# Miscut needed to suppress spiral hillocks on GaN

A dislocation whose Burgers vector has a component normal to the surface is a permanent source of steps. A miscut supplies a second train of steps. We find the rate at which each raises the surface, and from this the miscut at which the second overtakes the first.

## 1. Premises and notation

Heights are measured along the unit normal $\mathbf e$ of the basal plane. The coordinate $x$ and the distance $r$ from the dislocation lie in that plane. A miscut by the angle $\theta$ gives the surface the mean slope $q=\tan\theta$.

A step has height $h$ and a formula unit has volume $V$, so one formula unit covers the area $\Omega=V/h$ of a layer. The driving force per formula unit is

$$\Delta\mu=\mu_{\rm Ga}+\mu_{\rm N}-\mu_{\rm GaN},$$

where the first two terms belong to the adsorbed layer and the last to the bulk crystal. Write

$$s=\frac{\Delta\mu}{k_BT},\qquad S=e^{s}.$$

$S$ is the activity ratio and $S-1$ the supersaturation.

- **P1.** Steps are smooth curves with a free energy $\beta$ per length, the same for all steps and all directions. Separate steps do not interact.
- **P2.** $\Delta\mu>0$ is uniform over the surface and constant in time: the gas replenishes the adsorbed layer and the steps do not deplete it. The crystal grows by step motion, and no islands nucleate.
- **P3.** The attachment rate per length of step is proportional to $S$, with a coefficient independent of direction and curvature. The detachment rate does not depend on $S$.
- **P4.** The Burgers vector has the component $mh$ along $\mathbf e$, so $m$ steps end at the outcrop of the dislocation. The outcrop is a fixed point, and the strain energy around it is left out. The steps turn about it steadily, without change of shape.
- **P5.** Two steps that bound the same layer join where they meet, and the parts in contact disappear.

To connect $S$ with the gas, let the adsorbed layer be in equilibrium with ideal gases at the surface, for the reaction

$$\mathrm{Ga(g)+NH_3(g)\rightleftharpoons GaN(s)+\tfrac32H_2(g)}.$$

Then $\mu_{\rm N}=\mu_{\rm NH_3}-\tfrac32\mu_{\rm H_2}$. Each gas has $\mu_i=\mu_i^\circ+k_BT\ln P_i$, with $P_i$ its partial pressure in units of the standard pressure. The equilibrium constant of this reaction is $K_{\rm eq}=e^{-\Delta G^\circ/k_BT}$, where $\Delta G^\circ=\mu_{\rm GaN}+\tfrac32\mu_{\rm H_2}^\circ-\mu_{\rm Ga}^\circ-\mu_{\rm NH_3}^\circ$. Hence

$$S=K_{\rm eq}\,\frac{P_{\rm Ga}\,P_{\rm NH_3}}{P_{\rm H_2}^{3/2}}. \tag{1}$$

Replacing a hydrogen carrier by nitrogen lowers $P_{\rm H_2}$. At fixed temperature, $P_{\rm Ga}$ and $P_{\rm NH_3}$, this raises $S$.

## 2. Critical radius

Count the curvature $\kappa$ of a step as positive where the upper terrace is convex. Advance a step element of length $dl$ by $\delta n$ along its normal.

- The layer gains the area $\delta n\,dl$, that is, $\delta n\,dl/\Omega$ formula units.
- The element lengthens by $\kappa\,\delta n\,dl$, which costs $\beta\kappa\,\delta n\,dl$.

The free energy changes by

$$\delta G=\left(\beta\kappa-\frac{\Delta\mu}{\Omega}\right)\delta n\,dl .$$

A curved step is therefore in equilibrium with the adsorbed layer when $\Delta\mu=\beta\Omega\kappa$, the Gibbs–Thomson relation. For a given $\Delta\mu$ this defines the critical radius of curvature

$$r_c=\frac{\beta\Omega}{\Delta\mu}=\frac{\beta V}{h\,\Delta\mu}. \tag{2}$$

## 3. Speed of a curved step

By P3, attachment contributes $v_0e^{s}$ to the normal speed, with a constant $v_0$. Detachment must cancel this when $\Delta\mu=\beta\Omega\kappa$. Since detachment does not depend on $S$, it contributes $-v_0e^{\beta\Omega\kappa/k_BT}$ at any driving force. Hence

$$v=v_0\left(e^{s}-e^{\beta\Omega\kappa/k_BT}\right),\qquad v_\infty=v_0\left(e^s-1\right), \tag{3}$$

where $v_\infty$ is the speed of a straight step.

Introduce the reduced speed $z=v/v_\infty$ and the reduced radius of curvature $\rho=1/(\kappa r_c)$. By (2), $\beta\Omega\kappa/k_BT=s/\rho$, so

$$z=\frac{e^{s}-e^{s/\rho}}{e^{s}-1},\qquad \rho(z)=\frac{s}{\ln\left[e^s-(e^s-1)z\right]}. \tag{4}$$

As $z$ goes from 0 to 1, $\rho$ rises monotonically from 1 to infinity. For $s\to0$ the exponentials can be expanded, which gives the linear law

$$z=1-\frac1\rho,\qquad\text{that is,}\qquad v=v_\infty(1-r_c\kappa). \tag{5}$$

High supersaturation means that $s$ is not small, so we keep (4) and treat (5) as its limit.

**Dependence on $s$.** From (4), $1-z=(e^{s/\rho}-1)/(e^s-1)$. Take $s_2>s_1$ and put $y=e^{s_1/\rho}$, which lies between 1 and $e^{s_1}$. Then $e^{s_2/\rho}=y^{s_2/s_1}$ is a convex function of $y$ and lies below its chord over that interval:

$$\frac{e^{s_2/\rho}-1}{e^{s_2}-1}\le\frac{e^{s_1/\rho}-1}{e^{s_1}-1}.$$

At fixed $\rho$ the reduced speed thus rises with $s$. Equivalently, **at fixed $z$ the radius $\rho(z)$ falls as $s$ rises.**

## 4. Equation of the spiral

Describe one step by its position $\mathbf X(l)$, with the arc length $l$ and $\mathbf X$ both measured from the outcrop. Let $\boldsymbol\tau=d\mathbf X/dl$ be the unit tangent and $\mathbf n=\mathbf e\times\boldsymbol\tau$ the normal, taken to point to the lower terrace. The spiral of opposite hand is the mirror image. With the sign convention for $\kappa$, the Frenet equations read

$$\frac{d\boldsymbol\tau}{dl}=-\kappa\,\mathbf n,\qquad \frac{d\mathbf n}{dl}=\kappa\,\boldsymbol\tau .$$

Resolve the position along these two vectors, in units of $r_c$:

$$u=\frac{\mathbf X\cdot\boldsymbol\tau}{r_c},\qquad w=\frac{\mathbf X\cdot\mathbf n}{r_c},\qquad \ell=\frac{l}{r_c}.$$

Then $r^2=r_c^2(u^2+w^2)$. Differentiating the two scalar products gives

$$\frac{du}{d\ell}=1-\frac{w}{\rho},\qquad \frac{dw}{d\ell}=\frac{u}{\rho}. \tag{6}$$

By P4 the curve turns rigidly, with an angular velocity $\omega$ that is still unknown. A point of it moves with the velocity $\omega\,\mathbf e\times\mathbf X$, whose normal component is

$$v=\omega\,(\mathbf e\times\mathbf X)\cdot(\mathbf e\times\boldsymbol\tau)=\omega\,\mathbf X\cdot\boldsymbol\tau .$$

This must equal the speed (3), so

$$z=\varepsilon u,\qquad \varepsilon=\frac{\omega r_c}{v_\infty}. \tag{7}$$

**At the outcrop** $u=w=0$. Hence $z=0$ and $\rho=1$: the pinned end is at rest and has the critical curvature.

**Far away** the step is to become straight. We seek a convex step that advances at every point beyond the outcrop and runs to infinity, so that $0<z<1$ and $z\to1$. Three properties follow.

1. By (6), $w$ increases along the step.
2. $w$ stays below $\rho$. If it reached $\rho$, then $u$ would stop growing. Beyond that point $w$ would go on rising while $u$, $z$ and $\rho$ fell, so $du/d\ell$ would stay negative and $z$ could not approach 1.
3. $w\to\infty$, because $r$ is unbounded while $u<1/\varepsilon$.

By the second property $z$ rises monotonically and can serve as the independent variable. Divide the second equation of (6) by the first and insert $u=z/\varepsilon$:

$$\left[\rho(z)-w\right]\frac{dw}{dz}=\lambda z,\qquad \lambda=\frac1{\varepsilon^2}, \tag{8}$$

$$w(0)=0,\qquad w\to\infty\ \text{ as }\ z\to1 .$$

This is a first-order equation with two conditions. The second condition fixes $\lambda$, and with it $\omega$.

**Spacing of the turns.** Far from the outcrop $u/w\to0$, so the normal is radial and the step moves outward at $v_\infty$. It passes a fixed point once per period $2\pi/\omega$. Successive turns of one step are therefore separated by

$$\Lambda=\frac{2\pi v_\infty}{\omega}=C\,r_c,\qquad C=\frac{2\pi}{\varepsilon}=2\pi\sqrt\lambda . \tag{9}$$

The one parameter in (8) is $s$, which enters through $\rho(z)$. Hence $C=C(s)$, and we write $C_0$ for its limit at $s\to0$.

## 5. Uniqueness and bounds

Integrate (8) over the whole step, regarding $z$ as a function of $w$:

$$\int_0^\infty\left[\rho(z(w))-w\right]dw=\lambda\int_0^1z\,dz=\frac\lambda2 . \tag{10}$$

**Lower bound.** The integrand is positive, and $\rho\ge1$. The integral therefore exceeds $\int_0^1(1-w)\,dw=\tfrac12$. Thus $\lambda>1$ and $C>2\pi$.

**Comparison.** Take two step laws with $\rho_a(z)\le\rho_b(z)$ and their spirals $w_a(z)$ and $w_b(z)$. We show that $\lambda_a\le\lambda_b$. Suppose instead that $\lambda_a>\lambda_b$.

1. Near $z=0$, (8) gives $w\simeq\lambda z^2/2$, so $w_a$ starts above $w_b$.
2. At a point where the two curves met, (8) would give $dw_a/dz>dw_b/dz$. A curve arriving from above cannot have the larger slope, so $w_a>w_b$ throughout.
3. At equal $w$, therefore, $z_a<z_b$ and $\rho_a(z_a)<\rho_b(z_b)$.
4. Equation (10) then gives $\lambda_a<\lambda_b$, against the supposition.

For two identical laws the argument runs in both directions, so $\lambda$ is unique. For two values of $s$, Section 3 showed that the larger $s$ has the smaller $\rho(z)$. Hence $C$ does not increase with $s$, and

$$2\pi<C(s)\le C_0 . \tag{11}$$

## 6. Value of the constant

Use $\rho$ as the independent variable and the gap $g=\rho-w$ as the unknown. Since $dw/d\rho=1-dg/d\rho$, equation (8) becomes

$$g\left(1-\frac{dg}{d\rho}\right)=\lambda\,z\frac{dz}{d\rho},\qquad g=1\ \text{ at }\ \rho=1 . \tag{12}$$

The integral (10) converges, so the solution wanted is the one whose gap decays at large $\rho$. Dropping $dg/d\rho$ against 1 there gives the starting value $g\simeq\lambda z\,dz/d\rho$.

Choose grid points $\rho_0=1<\rho_1<\dots<\rho_N$ and integrate (12) over one interval:

$$\int_{\rho_j}^{\rho_{j+1}}g\,d\rho-\frac{g_{j+1}^2-g_j^2}{2}=\frac\lambda2\left(z_{j+1}^2-z_j^2\right).$$

The trapezoidal rule replaces the remaining integral by $a_j(g_j+g_{j+1})$, where $a_j=(\rho_{j+1}-\rho_j)/2$. Completing the squares gives a recurrence that runs inward:

$$g_j=\sqrt{(g_{j+1}-a_j)^2+\lambda\left(z_{j+1}^2-z_j^2\right)}-a_j . \tag{13}$$

Its derivative is $\partial g_j/\partial g_{j+1}=(g_{j+1}-a_j)/(g_j+a_j)$. By (13) this is smaller than 1 in magnitude, so each step shrinks an error in the starting value.

The procedure is:

1. Take $\rho_j=5^{j/N}$, and $z_j$ from (4) or (5).
2. Start at $\rho_N=5$ with $g_N=\lambda z\,dz/d\rho$ and apply (13) down to $g_0$.
3. Solve $g_0=1$ for $\lambda$, and call the root $\lambda_N$.
4. Remove the leading trapezoidal error, proportional to $N^{-2}$, by Richardson extrapolation: $\lambda=(4\lambda_{16}-\lambda_8)/3$.

For the linear law (5) this gives $\lambda_8$ = 9.085 and $\lambda_{16}$ = 9.118, and so $\lambda$ = 9.13. The reduced angular velocity is $\varepsilon$ = 0.331, and the spacing constant is $C_0$ = 19.0. At small driving force the turns of one step lie 19 critical radii apart.

## 7. Slope and growth rate of the hillock

By P1 and P2 the $m$ steps move independently. Each obeys (8), so all have the same shape and the same $\omega$, and they are rotated copies of one another.

They do not cross. Along a step $d(r^2)/dl=2r_cu>0$, so the step cuts each circle about the outcrop once, and its rotated copies cut that circle at other points.

Far from the outcrop a radial distance $\Lambda$ thus contains $m$ steps, and the mean terrace width is $\Lambda/m$. On scales large compared with $\Lambda$ the hillock is a cone of slope

$$p=\frac{mh}{\Lambda}=\frac{mh}{C\,r_c}. \tag{14}$$

In each period, $m$ steps pass any fixed point. The hillock rises at the rate

$$R_{\rm s}=\frac{mh\,\omega}{2\pi}=p\,v_\infty . \tag{15}$$

The miscut surface carries straight steps a distance $h/q$ apart. By P2 they also move at $v_\infty$, so $qv_\infty/h$ of them pass a point per unit time. That surface rises at the rate

$$R_{\rm v}=q\,v_\infty . \tag{16}$$

## 8. Competition between the two step trains

Work on scales large compared with $\Lambda$, and let the miscut steps move toward $+x$. At $t=0$ let the surface be the miscut plane, with height zero at the outcrop, and let the spiral turn steadily from then on. Put $L=v_\infty t$. Taken separately, the two sources would build the surfaces

$$H_{\rm v}=q\,(L-x),\qquad H_{\rm s}=p\,(L-r)\quad(r\le L). \tag{17}$$

The cone is confined to $r\le L$ because no part of the convex spiral moves faster than $v_\infty$.

Consider the layer at a height $H$ between 0 and $pL$. The miscut train has filled the half-plane $x<L-H/q$. The spiral has filled the disc $r<L-H/p$. By P5 the filled region is the union of the two, so the actual surface is the higher of $H_{\rm v}$ and $H_{\rm s}$.

The foremost point of the disc is at $x=L-H/p$. It lies ahead of the straight step by

$$\left(L-\frac Hp\right)-\left(L-\frac Hq\right)=H\left(\frac1q-\frac1p\right). \tag{18}$$

The sign is the same for every layer, which leaves two cases.

**Case $q<p$: a hillock grows.** Put $x=r\cos\varphi$ and $\eta=q/p$. The condition $H_{\rm s}>H_{\rm v}$ becomes

$$r<\frac{(1-\eta)\,L}{1-\eta\cos\varphi}. \tag{19}$$

The footprint is an ellipse of eccentricity $\eta$ with the dislocation at one focus. It reaches a distance $L$ down the miscut slope and $L(1-\eta)/(1+\eta)$ up the slope. With $\int_0^{2\pi}(1-\eta\cos\varphi)^{-2}d\varphi=2\pi(1-\eta^2)^{-3/2}$, its area is

$$\frac12\int_0^{2\pi}r^2\,d\varphi=\pi L^2\,\frac{(1-\eta)^{1/2}}{(1+\eta)^{3/2}} . \tag{20}$$

The apex stands above the miscut plane by $A=(p-q)L$. In terms of the thickness $D=qL$ grown on that plane,

$$A=D\left(\frac1\eta-1\right). \tag{21}$$

Both the area and the height vanish as $\eta\to1$.

**Case $q\ge p$: no hillock forms.** By (18), every disc lies inside the half-plane of its layer. The dislocation is still present, but the miscut steps fill each layer before the spiral can add to it.

If the apex starts with a lead $A_0$ over the plane, and $q>p$, then (15) and (16) reduce the lead to $A_0-(q-p)L$. The miscut steps overrun the source after a thickness

$$D=\frac{A_0\,q}{q-p}. \tag{22}$$

## 9. Result

Under P1–P5 the spiral hillock is suppressed when the miscut slope exceeds the slope of the hillock. Combining (14) with (2),

$$\boxed{\ \tan\theta>\tan\theta_c=\frac{mh}{C(s)\,r_c}=\frac{m\,h^2\,\Delta\mu}{C(s)\,\beta V}\ } \tag{23}$$

For $\Delta\mu\ll k_BT$ the constant is $C_0\approx$ 19. At larger driving force it follows from (4) and (13), and by (11)

$$\frac{mh}{C_0\,r_c}\le\tan\theta_c<\frac{mh}{2\pi r_c}. \tag{24}$$

Consequences:

- The left-hand member of (24) is a necessary miscut slope at any supersaturation. The right-hand member is a sufficient one.
- The kinetic coefficient $v_0$ drops out, because both step trains move at the same speed.
- The threshold is proportional to $m$. Among isolated dislocations, the one with the largest $m$ sets the miscut needed.
- At fixed $T$ and $\beta$ the threshold rises with $\Delta\mu$, since $r_c$ falls and $C$ does not increase. By (1), lowering the hydrogen pressure at fixed gallium and ammonia pressures raises the miscut needed.

## 10. Illustration: growth at 850 °C in nitrogen

Take a model of basal-plane GaN with these assumed parameters:

| Quantity | Assumed value |
|---|---|
| Step height $h$ | 0.26 nm |
| Volume per formula unit $V$ | 0.023 nm³ |
| Step free energy $\beta$ | 2 eV/nm |
| Steps per dislocation $m$ | 2 |
| Activity ratio at the steps $S$ | 5 |

The assumed $S$ represents the high supersaturation in the nitrogen carrier. All values below belong to this model.

**Critical radius.** At $T$ = 1123 K the thermal energy is $k_BT$ = 0.0968 eV. With $s=\ln S$ = 1.61, the driving force is $\Delta\mu$ = 0.156 eV. The area per formula unit is $\Omega$ = 0.0885 nm², and (2) gives $r_c$ = 1.14 nm.

**Spiral.** Since $s>1$, we use the full law (4). The recurrence (13) gives $\lambda_8$ = 4.834 and $\lambda_{16}$ = 4.852, which extrapolate to $\lambda$ = 4.86. Hence $C$ = 13.8. The turns of one step are $\Lambda$ = 15.7 nm apart, and the mean terrace width on the hillock is 7.87 nm.

**Threshold.** Equation (23) gives $\tan\theta_c$ = 0.0331, so the miscut must exceed

**$\theta_c$ = 1.89°.**

The bounds (24) correspond to 1.38° and 4.17°. The threshold slope is 1.37 times the value that the small-$s$ constant $C_0$ would give.

The critical miscut $\theta_c$ from (23) is plotted against the activity ratio $S$, together with the two bounds (24), at 850 °C and with $h$, $V$, $\beta$ and $m$ held at their assumed values. Near $S=1$ it follows the lower bound, which is almost a straight line on the logarithmic axis because $1/r_c\propto\ln S$. At larger $S$ the constant $C$ falls, so $\theta_c$ rises increasingly above that bound, while staying well below the upper one over the range shown.

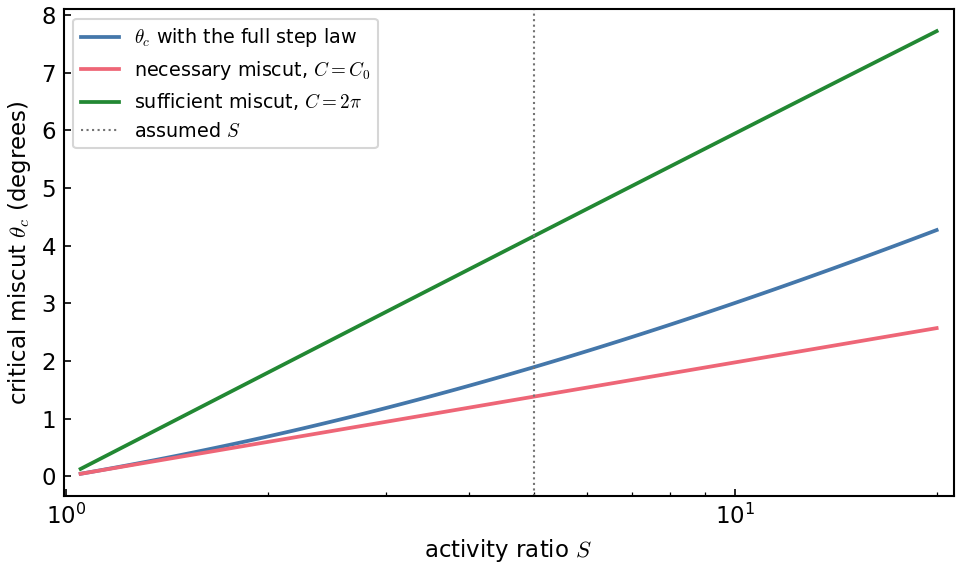

**Below the threshold.** A miscut of 1.5° lies above the lower bound but below $\theta_c$, with $\eta$ = 0.792. After a thickness $D$ = 20 nm, (21) puts the apex 5.25 nm above the surrounding surface. By (19) the footprint reaches 764 nm down the slope and 88.6 nm up the slope.

**Above the threshold.** A miscut of 2.5° has $q/p$ = 1.32, and no hillock forms. By (22), a source that starts with a lead $A_0$ is overrun after a thickness of 4.12 times $A_0$.